# How to choose a valence shell that leaves the core potential flat

Suppose you want to estimate how far a core level shifts when an atom loses valence electrons. The quick method uses the valence electrons' repulsive potential at the nucleus for the entire core. How diffuse must the valence shell be for that to work within 1 %?

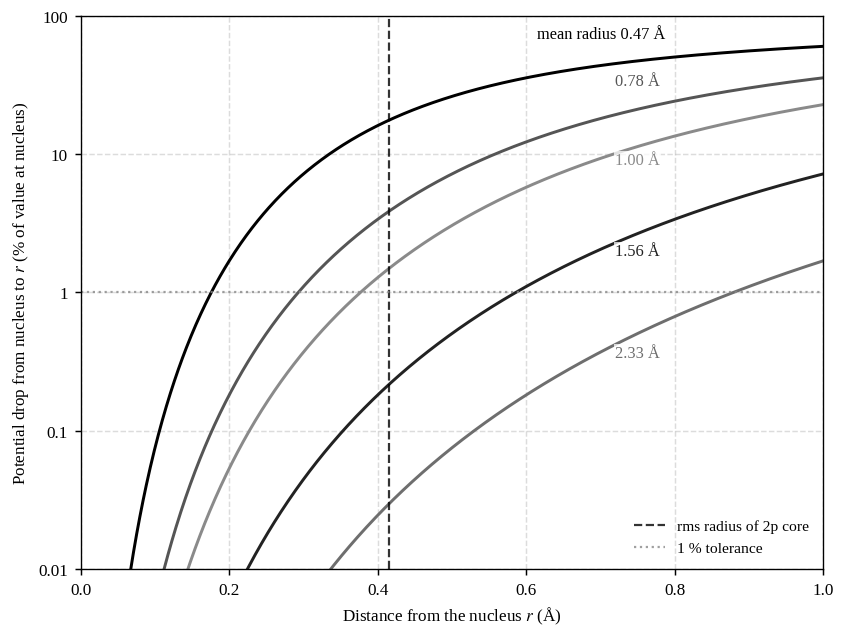

**1. Know the curves.** Each belongs to one prescribed valence density, all of the same mathematical form, labelled by mean radius. Height shows how much the potential has dropped by distance $r$. Only valence charge inside $r$ causes a drop.

**2. Find the decision point.** The dashed line marks the 2p core of a model ion with nuclear charge 12. Where it meets the dotted line, core size meets tolerance. Curves passing above this point fail; those below go forward to step 4.

**3. Interpolate by scaling.** The crossing point lies between two drawn curves. Since the densities differ only in scale, the drop depends only on $r$ divided by mean radius. The 1.00 Å curve reaches 1 % near $r = 0.38$ Å, a ratio of 0.38. Test this ratio on the lowest curve. With the core at 0.42 Å, the shell whose curve would pass through the decision point has mean radius

$$\frac{0.42\ \text{Å}}{0.38}\approx 1.1\ \text{Å}.$$

**4. Check the whole orbital.** An orbital is spread out, and the curves near the decision point climb steeply, so its outer part counts heavily. For the 1.56 Å shell, the drop averaged over the 2p orbital is 0.5 %. Read the same curve at the dashed line: you get less than half of that. A 1.1 Å shell already has a 1 % drop at the line, so its average exceeds 1 % and it fails. The true limit lies between 1.1 and 1.56 Å.

**Choice:** of the shells drawn, take 1.56 Å as the most compact one that meets the tolerance.

The 1 % covers only this replacement. When both valence electrons leave, the core also rearranges, which changes the level shifts by a further few percent.

For another core, move the dashed line to its radius and repeat.